# Equilibrium residual strain above the critical thickness in the dilute-array model

## Statement

An epitaxial layer of thickness $h$ and misfit $f$ on a thick substrate relaxes when the threading arms of dislocations glide through it and lay down misfit dislocations in the interface. In the dilute-array model, defined by premises P1–P6 below, each misfit dislocation has the energy of an isolated line, and the dislocations act on one another through the mean strain of the layer alone.

If the arms glide until the net force on them vanishes, a layer thicker than the critical thickness $h_c$ is left with the equal biaxial elastic strain

$$
\varepsilon(h)=f\,\frac{h_c}{h}\,\frac{\ln(\alpha h/b)}{\ln(\alpha h_c/b)},\qquad h>h_c. \tag{1}
$$

Here $b$ is the length of the Burgers vector and $\alpha$ is the core parameter, defined so that the inner cutoff radius of the dislocation is $b/\alpha$. An equivalent form is

$$
\varepsilon(h)=\frac{L}{h}\ln\frac{\alpha h}{b},\qquad L=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\cos\lambda}, \tag{2}
$$

where $\nu$ is Poisson's ratio, $\beta$ is the angle between the Burgers vector and the misfit line, and $\lambda$ is the angle between the Burgers vector and the direction in the interface perpendicular to that line. The critical thickness is the larger root of

$$
f\,h_c=L\ln\frac{\alpha h_c}{b}. \tag{3}
$$

For thicknesses up to $h_c$ within the range of P6, the layer stays coherent and $\varepsilon=f$. On both sides of $h_c$ the state so described is the unique minimum of the energy of the model.

## Premises and conventions

**P1. Geometry and signs.** The layer is flat, uniform in composition and laterally unbounded. The axes $x$ and $y$ lie in the interface, and $z$ is normal to it. The substrate is so thick that it takes up no mean strain. With the unstrained lattice parameters $a_l$ of the layer and $a_s$ of the substrate, the misfit is $f=|a_l-a_s|/a_l$. Mean strains and stresses are counted positive in the sense of the misfit, so that the same equations describe a compressed and a stretched layer.

**P2. Elasticity.** Layer and substrate are isotropic and linearly elastic, with the same shear modulus $G>0$ and the same Poisson's ratio, $0<\nu<1/2$. Strains are small, and elastic and plastic strains add. The top surface is free of traction.

**P3. Dislocations.** The misfit dislocations form two orthogonal arrays of straight lines in the interface. Array 1 runs along $y$ and array 2 along $x$. Their densities, counted as lines per unit length across the array, are $\rho_1\ge0$ and $\rho_2\ge0$. Each line has the in-plane edge component

$$
b_\parallel=b\cos\lambda>0,
$$

with the sign that relieves the misfit. The screw components and the components normal to the interface occur equally often with either sign and cancel in the mean.

**P4. Dilute array.** The energy per unit area is the elastic energy of the uniform mean strain plus a line energy for each dislocation. The line energy is the energy of the Volterra field of a straight dislocation in an unbounded medium, taken between the radii $b/\alpha$ and $h$. The outer radius represents the screening by the free surface, and the constant $\alpha$ absorbs the core energy. The line energy is taken to be independent of the densities, and crossings of lines carry no energy.

**P5. Glide.** Threading arms are available in any number needed. Each spans the layer from interface to surface, keeps its shape, and glides in either direction without friction or obstacles. Equilibrium is the state in which no arm is driven to lengthen or shorten its misfit segment.

**P6. Range.** With $\mathrm e$ the base of the natural logarithm, the thickness and the misfit satisfy

$$
h\ge \frac{\mathrm e\,b}{\alpha},\qquad 0<f<\frac{\alpha L}{\mathrm e\,b}.
$$

## Proof

### Step 1. Mean strain left by the arrays

Without dislocations the layer is forced to match the substrate, and its elastic strain is $f$ along both $x$ and $y$. Each line of array 1 is the edge of a slipped surface that crosses the layer. The material on one side of this surface is displaced relative to that on the other side by the Burgers vector, whose $x$ component is $b_\parallel$.

A path of length $X$ along $x$ crosses $\rho_1X$ such surfaces and collects the plastic displacement $\rho_1Xb_\parallel$. The mean plastic strain along $x$ is therefore $\rho_1b_\parallel$. The other components of the Burgers vectors add no mean shear or tilt, by P3. The same argument applies to array 2 along $y$. Since the substrate fixes the sum of elastic and plastic strain, the mean elastic strains along $x$ and $y$ are

$$
\varepsilon_1=f-b_\parallel\rho_1,\qquad \varepsilon_2=f-b_\parallel\rho_2. \tag{4}
$$

### Step 2. Mean stress and its energy

The free surface makes the mean stress components with an index $z$ vanish. Hooke's law, with Young's modulus $2G(1+\nu)$, then reads

$$
\varepsilon_1=\frac{\sigma_1-\nu\sigma_2}{2G(1+\nu)},\qquad \varepsilon_2=\frac{\sigma_2-\nu\sigma_1}{2G(1+\nu)}.
$$

Solving for the stresses gives

$$
\sigma_1=\frac{2G}{1-\nu}(\varepsilon_1+\nu\varepsilon_2),\qquad \sigma_2=\frac{2G}{1-\nu}(\varepsilon_2+\nu\varepsilon_1). \tag{5}
$$

For equal strains $\varepsilon_1=\varepsilon_2=\varepsilon$, both stresses equal $\sigma=M\varepsilon$, with the biaxial modulus

$$
M=\frac{2G(1+\nu)}{1-\nu}. \tag{6}
$$

The energy density of the mean field is $(\sigma_1\varepsilon_1+\sigma_2\varepsilon_2)/2$. Multiplied by the thickness, it gives the energy per unit area

$$
U_{\rm el}=\frac{Gh}{1-\nu}\left(\varepsilon_1^2+\varepsilon_2^2+2\nu\varepsilon_1\varepsilon_2\right). \tag{7}
$$

### Step 3. Line energy of a misfit dislocation

The Burgers vector has the screw part $b_s=b\cos\beta$ along the line and the edge part $b_e=b\sin\beta$ across it. Take cylindrical coordinates $(r,\theta,\ell)$, with $\ell$ along the line and $\theta$ measured from the edge part. In an isotropic medium the nonzero components of the Volterra stress field are

$$
\sigma_{rr}=\sigma_{\theta\theta}=-\frac{D\sin\theta}{r},\qquad \sigma_{r\theta}=\frac{D\cos\theta}{r},\qquad \sigma_{\ell\ell}=-\frac{2\nu D\sin\theta}{r},\qquad \sigma_{\theta\ell}=\frac{Gb_s}{2\pi r},
$$

with $D=Gb_e/[2\pi(1-\nu)]$. The energy density of an isotropic solid, with summation over repeated indexes, is

$$
w=\frac{1}{4G}\left[\sigma_{ij}\sigma_{ij}-\frac{\nu}{1+\nu}(\sigma_{kk})^2\right].
$$

It is quadratic in the stress, so the overall sign of the field does not matter. The edge and screw parts occupy different components and give no cross term. Substitution yields

$$
w=\frac{D^2}{2Gr^2}\left[(1-2\nu)\sin^2\theta+\cos^2\theta\right]+\frac{Gb_s^2}{8\pi^2r^2}.
$$

Over a full turn, $\sin^2\theta$ and $\cos^2\theta$ each integrate to $\pi$. Hence

$$
\int_0^{2\pi}w\,r\,d\theta=\frac{G}{4\pi r}\left(\frac{b_e^2}{1-\nu}+b_s^2\right)=\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)\,r},
$$

where the last form uses $\sin^2\beta+(1-\nu)\cos^2\beta=1-\nu\cos^2\beta$. Integration over $r$ between the radii of P4 gives the energy per unit length

$$
\Gamma(h)=\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}\,\ln\frac{\alpha h}{b}. \tag{8}
$$

### Step 4. Net force on a threading arm

Consider an arm that trails a line of array 1. Its glide plane contains the $y$ axis and is inclined to the interface by an angle $\varphi$, so its unit normal is $\mathbf n=(\sin\varphi,0,\cos\varphi)$. The mean stress exerts on this plane the traction $(\sigma_1\sin\varphi,0,0)$. Slip by the Burgers vector therefore releases the work $\sigma_1b_\parallel\sin\varphi$ per unit area slipped.

Measured in the glide plane, the layer has the width $h/\sin\varphi$. An arm that advances by $dy$ without changing shape sweeps the area $h\,dy/\sin\varphi$, whatever that shape is. The inclination cancels in the product, and the work released is $\sigma_1b_\parallel h\,dy$.

The same advance lengthens the misfit segment by $dy$ and costs the energy $\Gamma\,dy$. The energy of the arm itself is unchanged, because the arm is merely translated. The net force is the work released less the energy spent, per unit advance. For the two arrays it is

$$
F_1=\sigma_1b_\parallel h-\Gamma,\qquad F_2=\sigma_2b_\parallel h-\Gamma. \tag{9}
$$

A positive force lengthens the misfit segment, and a negative force shortens it.

### Step 5. Vanishing of the force

Setting $F_1=F_2=0$ gives $\sigma_1=\sigma_2=\Gamma/(b_\parallel h)$. By (5), $\sigma_1-\sigma_2=2G(\varepsilon_1-\varepsilon_2)$, so the two strains are equal, and by (4) so are the two densities. Call the common strain $\varepsilon_*$. With (6) and (8),

$$
\varepsilon_*(h)=\frac{\Gamma}{Mb_\parallel h}=\frac{1-\nu}{2G(1+\nu)\,b\cos\lambda\;h}\cdot\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}\ln\frac{\alpha h}{b}=\frac{L}{h}\ln\frac{\alpha h}{b}, \tag{10}
$$

with $L$ as defined in (2). In any state of equal biaxial strain $\varepsilon$, the force (9) can now be written

$$
F=Mb_\parallel h\,(\varepsilon-\varepsilon_*). \tag{11}
$$

If $\varepsilon>\varepsilon_*$, the arms advance, the density of lines rises and the strain falls. If $\varepsilon<\varepsilon_*$, the arms of any lines present retreat and the strain rises. Because densities cannot be negative, (4) restricts the strain to $\varepsilon\le f$. A balanced state with dislocations therefore exists if and only if $\varepsilon_*(h)<f$.

### Step 6. Critical thickness and elimination of the elastic constants

Put $u=\alpha h/b$ and $q=fb/(\alpha L)$. The limiting condition $\varepsilon_*=f$ becomes

$$
\frac{\ln u}{u}=q. \tag{12}
$$

The left side has the derivative $(1-\ln u)/u^2$. It rises from zero at $u=1$ to the maximum $1/\mathrm e$ at $u=\mathrm e$, and then falls monotonically toward zero. By P6, $0<q<1/\mathrm e$, so there are two roots, one on each side of $u=\mathrm e$. The smaller root lies outside the thickness range of P6. The larger root $u_c$ defines $h_c=bu_c/\alpha$, which proves (3) and shows that $\ln u_c>1$.

Equation (12) is equivalent to $(-qu)\exp(-qu)=-q$. Since $qu_c=\ln u_c>1$, the larger root belongs to the lower real branch $W_{-1}$ of the Lambert function:

$$
h_c=-\frac{L}{f}\,W_{-1}(-q).
$$

Within the range of P6, $\varepsilon_*$ decreases with thickness. For $h\le h_c$ one has $\varepsilon_*\ge f$: the force (11) on an arm in the coherent layer is not positive, no misfit line is laid down, and $\varepsilon=f$. For $h>h_c$ one has $\varepsilon_*<f$: the arms glide until $\varepsilon=\varepsilon_*$, which proves (2).

Finally, (3) gives $L=fh_c/\ln(\alpha h_c/b)$. Inserting this into (2) yields

$$
\varepsilon(h)=\frac{fh_c}{\ln(\alpha h_c/b)}\cdot\frac{\ln(\alpha h/b)}{h},
$$

which is (1). At $h=h_c$ it equals $f$, so the strain is continuous at the onset of relaxation.

### Step 7. The balanced state is the energy minimum

A unit area of interface contains the line length $\rho_1+\rho_2$. By P4 the total energy per unit area is

$$
U(\rho_1,\rho_2)=U_{\rm el}+\Gamma\,(\rho_1+\rho_2). \tag{13}
$$

Equations (5) and (7) give $\partial U_{\rm el}/\partial\varepsilon_i=h\sigma_i$, and (4) gives $\partial\varepsilon_i/\partial\rho_i=-b_\parallel$. Thus

$$
\frac{\partial U}{\partial\rho_i}=-\sigma_ib_\parallel h+\Gamma=-F_i,
$$

and the forces vanish where the energy is stationary. The matrix of second derivatives,

$$
\frac{2Ghb_\parallel^2}{1-\nu}\begin{pmatrix}1&\nu\\ \nu&1\end{pmatrix},
$$

is constant, and its eigenvalues are positive multiples of $1+\nu$ and $1-\nu$. The energy is therefore strictly convex. For $h>h_c$ the stationary point has positive densities and is the unique minimum. For $h\le h_c$ both first derivatives at $\rho_1=\rho_2=0$ equal $Mb_\parallel h(\varepsilon_*-f)\ge0$. A strictly convex function lies above its tangent plane away from the point of contact, so every state with dislocations has a higher energy than the coherent one. This completes the proof.

## Consequences for $h>h_c$

**Relaxed fraction and spacing.** The relaxed fraction $R$ of the misfit and the spacing $p=1/\rho_i$ of the lines in either array follow from (4):

$$
R=1-\frac{\varepsilon}{f},\qquad p=\frac{b_\parallel}{f-\varepsilon}. \tag{14}
$$

**Independence of the misfit.** Equation (2) contains neither $f$ nor $G$. Two layers with the same thickness, Poisson's ratio and dislocation parameters, both above their critical thicknesses, keep the same residual strain. A difference in their misfits is taken up by a difference in line density.

**Dependence on thickness.** Differentiating (2) gives

$$
\frac{d\varepsilon}{dh}=-\frac{L}{h^2}\left(\ln\frac{\alpha h}{b}-1\right)<0.
$$

The strain falls monotonically and tends to zero as $h\to\infty$, but it is positive at every finite thickness. The product of stress and thickness, $\sigma h=ML\ln(\alpha h/b)$, grows logarithmically.

**Energy released.** The coherent layer has the energy $U_0=Mhf^2$. In equilibrium $\Gamma=Mb_\parallel h\varepsilon$ and $\rho_i=(f-\varepsilon)/b_\parallel$, so (13) becomes $U=Mh\varepsilon^2+2Mh\varepsilon(f-\varepsilon)$. Subtraction gives

$$
U_0-U=Mh\,(f-\varepsilon)^2=R^2U_0. \tag{15}
$$

**Spacing compared with the cutoff radius.** The cylinders of radius $h$ that P4 assigns to neighbouring parallel lines are separate as long as $p\ge2h$. From (2) and (14),

$$
\frac{h}{p}=\frac{fh-L\ln(\alpha h/b)}{b_\parallel}.
$$

The numerator vanishes at $h_c$. Its derivative $f-L/h$ is positive for $h\ge h_c$, because $fh_c/L=\ln u_c>1$, and it grows without bound. There is thus a single thickness $h_d>h_c$ at which the cylinders touch, given by

$$
fh_d-L\ln\frac{\alpha h_d}{b}=\frac{b_\parallel}{2}. \tag{16}
$$

Between $h_c$ and $h_d$ the equilibrium array is dilute in this geometric sense. Above $h_d$ the cylinders overlap, and (1) is the result of imposing P4 whatever the spacing.

## Numerical illustration

Take a model of a Si$_{1-c}$Ge$_c$ layer on Si(001), with germanium fraction $c$ = 0.2 and thickness $h$ = 100 nm. The misfit is assumed to be compressive and equal to 0.04 times $c$, so that $f$ = 0.80 %. The Burgers vector has an assumed length of 0.38 nm, and the core parameter has the assumed value $\alpha$ = 2.

The assumed slip system has a $(111)$ glide plane, a misfit line along $y\parallel[\bar110]$ and a Burgers vector along $[01\bar1]$, together with its symmetry equivalents. With $x\parallel[110]$, the scalar products of the unit vectors give $\cos\beta=\cos\lambda=1/2$.

The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Both layer and substrate are assumed to have their isotropic Voigt averages, in which $K$ is the bulk modulus:

$$
G=\frac{C_{11}-C_{12}}{5}+\frac{3}{5}C_{44},\qquad K=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{K-2G/3}{2(K+G/3)}.
$$

These give $G$ = 68.0 GPa, $\nu$ = 0.218 and $M$ = 212 GPa. Then $L$ = 0.0235 nm and $q$ = 0.0647, which is below $1/\mathrm e$ as P6 requires. The larger root of (12) is $u_c$ = 64.3, so the critical thickness is $h_c$ = 12.2 nm.

In the coherent state the misfit stress, 1.69 GPa, pushes each arm with a force of 201 eV/nm against a line energy of 37.0 eV/nm, so the arms advance. In (1) the thickness ratio is $h_c/h$ = 0.122 and the ratio of the logarithms is 1.50. The equilibrium state is as follows.

| Quantity | Equation | Value |
|---|---|---|
| Residual compressive strain $\varepsilon$ | (1) | 0.147 % |
| Residual stress $M\varepsilon$ | (5), (6) | 0.312 GPa |
| Relaxed fraction $R$ | (14) | 81.6 % |
| Line spacing $p$ | (14) | 29.1 nm |
| Energy released $U_0-U$ | (15) | 0.903 J/m² |

Equation (16) gives $h_d$ = 26.4 nm. The layer is thicker than this and its spacing is smaller than $2h$, so the cutoff cylinders overlap. The residual strain of 0.147 % is therefore the value of the model with the assumed parameters and with the isolated-line energy of P4 imposed at that spacing.

Step 6 divides the thickness range at $h_c$, as the plot of the equilibrium strain shows for the germanium fractions $c$ = 0.1, 0.2 and 0.4, with $b$ = 0.38 nm, $\alpha$ = 2, $\nu$ = 0.218 and the slip system held fixed. Each layer keeps $\varepsilon=f$ up to its own critical thickness, which is smaller for a larger misfit, and then follows the common curve $\varepsilon_*(h)$ of (10), which does not depend on $f$. The vertical lines mark $h_c$ = 12.2 nm and $h_d$ = 26.4 nm for $c$ = 0.2, between which the array of that layer is dilute in the geometric sense.

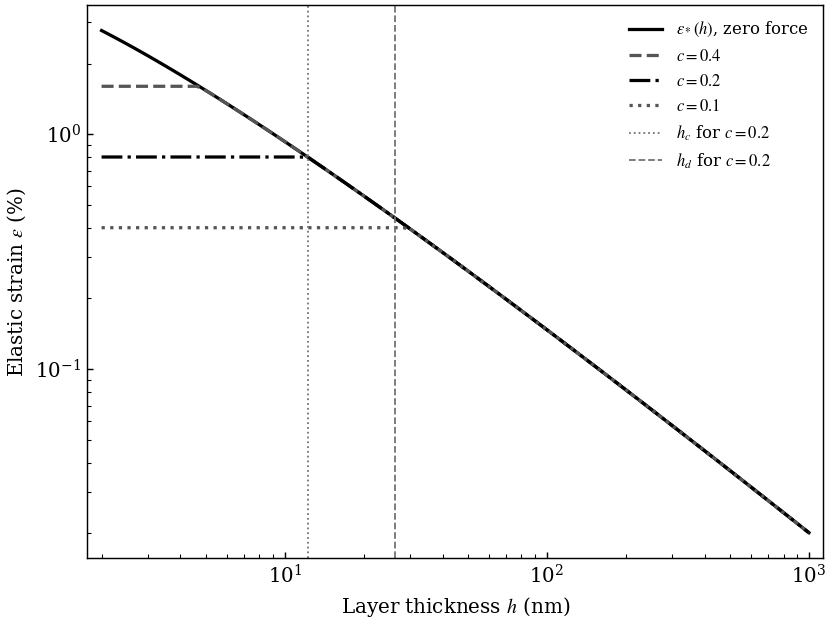

